## Displaced deposit peak beyond the end of a heater

WCl₆ vapour leaves a heated section of exhaust line in a stream of carrier gas. Beyond the heater the wall cools gradually, and solid WCl₆ forms on it once the vapour reaches saturation. The deposit is thickest neither at the heater end nor at the saturation point, but further downstream. This section finds that distance.

### Model and conventions

Let $z$ be the distance downstream from the heater end and $x$ the distance downstream from the saturation point, which lies at $z=z_0$. The mole fraction of WCl₆, averaged over the flow, is $y$, and its value on leaving the heater is $y_0$. The premises are:

1. The flow is steady, the total pressure $p$ is constant, and $y\ll 1$, so the total molar flow $F$ is taken as constant. Axial diffusion is left out.
2. The vapour condenses on the wall alone, as pure solid WCl₆. No particles form in the gas.
3. The wall temperature $T$ is prescribed and obeys
$$\frac1T=\frac1{T_h}+\frac{G}{T_h^2}\,z ,$$
where $T_h$ is the temperature at the heater end and $G>0$ is the initial temperature drop per unit length.
4. The molar sublimation enthalpy $H$ is constant and the vapour is ideal.

By the Clausius–Clapeyron relation, with the volume of the solid neglected, the saturation pressure is proportional to $\exp(-H/RT)$. The saturation mole fraction $y_s=p_s/p$ at the wall therefore falls exponentially:
$$y_s=y_h\,e^{-z/b},\qquad b=\frac{RT_h^2}{HG},$$
where $y_h$ is its value at the heater end. For $y_h>y_0$ the vapour is at first undersaturated, and a clean wall takes up nothing. Saturation is reached where $y_s=y_0$, at
$$z_0=b\ln\frac{y_h}{y_0}.$$
From there on, $y_s=y_0e^{-x/b}$ and $y(0)=y_0$.

In a round pipe of diameter $d$, the molar flux to the wall is $\mathrm{Sh}\,cD\,(y-y_s)/d$, where $\mathrm{Sh}$ is the Sherwood number, $c$ the molar density of the gas and $D$ the diffusion coefficient. Both $\mathrm{Sh}$ and the product $cD$ are taken as constant. Multiplying by the perimeter $\pi d$ gives the deposit rate per unit length,
$$W=\frac{F}{a}\,(y-y_s),\qquad a=\frac{F}{\pi\,\mathrm{Sh}\,cD}.$$
The length $a$ is the relaxation length of wall uptake. The result to be derived, for $a\neq b$, is
$$W(x)=Fy_0\,\frac{e^{-x/b}-e^{-x/a}}{b-a},\qquad x^*=\frac{ab}{b-a}\ln\frac ba ,$$
where $x^*$ is the position of the peak, measured from the saturation point.

### First derivation: the balance equation

What the wall gains, the gas loses, so $W=-F\,dy/dx$ and
$$\frac{dy}{dx}+\frac ya=\frac{y_0}{a}e^{-x/b}.$$
Multiplication by $e^{x/a}$ makes the left side a total derivative:
$$\frac{d}{dx}\left(e^{x/a}y\right)=\frac{y_0}{a}\,e^{(1/a-1/b)x}.$$
Integrate from $0$ to $x$ with $y(0)=y_0$. Since $(1/a)/(1/a-1/b)=b/(b-a)$,
$$e^{x/a}y-y_0=\frac{b\,y_0}{b-a}\left[e^{(1/a-1/b)x}-1\right],$$
and hence
$$y=y_0\,\frac{b\,e^{-x/b}-a\,e^{-x/a}}{b-a}.$$
Differentiation gives the deposit rate:
$$W=-F\frac{dy}{dx}=Fy_0\,\frac{e^{-x/b}-e^{-x/a}}{b-a}.$$
Numerator and denominator have the same sign for $x>0$, whichever length is larger. Thus $W>0$, and the vapour stays supersaturated with respect to the wall.

For the peak, differentiate again:
$$\frac{dW}{dx}=\frac{Fy_0}{b-a}\left(\frac{e^{-x/a}}{a}-\frac{e^{-x/b}}{b}\right).$$
This vanishes when
$$x\left(\frac1a-\frac1b\right)=\ln\frac ba,$$
which gives $x^*=ab\ln(b/a)/(b-a)$. There is one such point. Because $W$ is zero at $x=0$, positive beyond it and tends to zero as $x\to\infty$, this point is the maximum.

### Second derivation: adding up batches of excess vapour

Divide the WCl₆ flow into a saturated part $Fy_s$ and an excess $F(y-y_s)$. At $x=0$ the excess is zero. Between $\xi$ and $\xi+d\xi$ the saturated part shrinks by
$$Fy_0\,\frac{e^{-\xi/b}}{b}\,d\xi ,$$
and this amount joins the excess as a new batch.

The wall removes the fraction $dx/a$ of any excess in each length $dx$. A batch released at $\xi$ therefore survives to $x$ with the fraction $e^{-(x-\xi)/a}$, and deposits there at $1/a$ times what survives. Uptake is linear in the excess, so the batches add:
$$W(x)=Fy_0\int_0^x\frac{e^{-\xi/b}}{b}\,\frac{e^{-(x-\xi)/a}}{a}\,d\xi .$$
In terms of probability, a molecule's deposition distance is the sum of two independent, exponentially distributed distances with means $b$ and $a$.

To evaluate the integral, put $\xi=x/2+s$ and define
$$m=\frac12\left(\frac1a+\frac1b\right),\qquad k=\frac12\left(\frac1a-\frac1b\right).$$
The exponent becomes $-mx+2ks$, and
$$W=\frac{Fy_0}{ab}\,e^{-mx}\int_{-x/2}^{x/2}e^{2ks}\,ds
=\frac{Fy_0}{ab\,k}\,e^{-mx}\sinh kx .$$
Since $abk=(b-a)/2$, and since $m-k=1/b$ and $m+k=1/a$, writing out the hyperbolic sine recovers the stated rate.

The peak follows from the logarithmic derivative,
$$\frac{d\ln W}{dx}=-m+k\coth kx .$$
For $x>0$ the term $k\coth kx$ falls steadily from infinity to $|k|$, which is less than $m$. The derivative thus changes sign once, from positive to negative, where $\tanh kx^*=k/m$. Therefore
$$x^*=\frac1{2k}\ln\frac{m+k}{m-k}=\frac{\ln(b/a)}{1/a-1/b}=\frac{ab}{b-a}\ln\frac ba .$$

### Consequences

**Equal lengths.** As $b\to a$, the quotient in $W$ becomes a derivative with respect to $a$, so $W\to Fy_0\,x\,e^{-x/a}/a^2$. This peaks at $x^*=a$.

**Exchange of lengths.** Both $W$ and $x^*$ are unchanged when $a$ and $b$ are exchanged. The shape of the deposit profile alone cannot tell which length belongs to uptake and which to the wall gradient.

**Height of the peak.** At $x^*$ one has $e^{-x^*/a}=(a/b)\,e^{-x^*/b}$, so
$$W(x^*)=\frac{Fy_0}{b}\,e^{-x^*/b}.$$
The fraction of the WCl₆ deposited upstream of the peak is
$$1-\frac{y(x^*)}{y_0}=1-\left(1+\frac ab\right)e^{-x^*/b}.$$

**Distance from the heater.** The peak lies at $z^*=z_0+x^*$. The two distances coincide when the gas leaves the heater already saturated, $y_h=y_0$.

### A model line

Take $T_h$ = 420 K, $G$ = 100 K/m, $F$ = 0.002 mol/s and $y_h/y_0$ = 3. The model further uses an assumed sublimation enthalpy of 80 kJ/mol, an assumed Sherwood number of 4 and an assumed $cD$ of 4 × 10⁻⁴ mol/(m s). The results below belong to this model, not to WCl₆ as a measured substance.

| Quantity | Value |
|---|---|
| Saturation decay length $b$ | 0.183 m |
| Uptake relaxation length $a$ | 0.398 m |
| Heater end to saturation point, $z_0$ | 0.201 m |
| Saturation point to peak, $x^*$ | 0.263 m |
| Heater end to peak, $z^*$ | 0.465 m |
| Wall temperature at the peak | 378 K |
| Fraction deposited upstream of the peak | 0.247 |

Here $a>b$, so both $b-a$ and $\ln(b/a)$ are negative and $x^*$ is positive.

The wall stays clean up to the saturation point; beyond it the deposit rate climbs from zero to its peak within 0.263 m, then falls more gradually in a long tail. The curve is $W/(Fy_0)$ against the distance $z$ from the heater end, with $a$ = 0.398 m, $b$ = 0.183 m and $y_h/y_0$ = 3 held fixed.

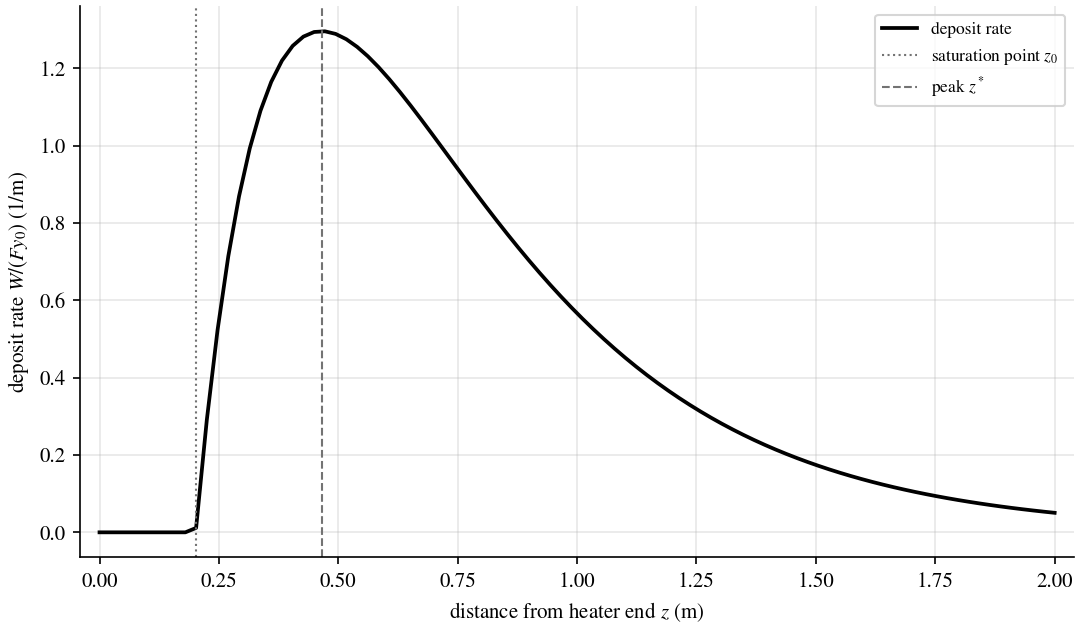

### What each route assumes

Both routes rest on premises 1 to 4, on the linear uptake law with constant $a$, and on a gas that is exactly saturated at $x=0$. They differ in how they use these premises.

- **The balance equation** treats $y$ as a differentiable function with the boundary value $y(0)=y_0$. Constant $a$ enters through the integrating factor $e^{x/a}$. If $a$ varied along the line, the factor would become $\exp\left(\int_0^x dx'/a(x')\right)$ and the method would still apply, though the closed result would change.
- **The sum over batches** assumes that batches of excess vapour do not influence one another, which is the linearity of uptake. Constant $a$ makes survival depend on the distance $x-\xi$ alone. Zero initial excess means that no further batch enters at $x=0$. The reading as a probability also needs $y_s$ to fall steadily, so that each batch is a positive amount.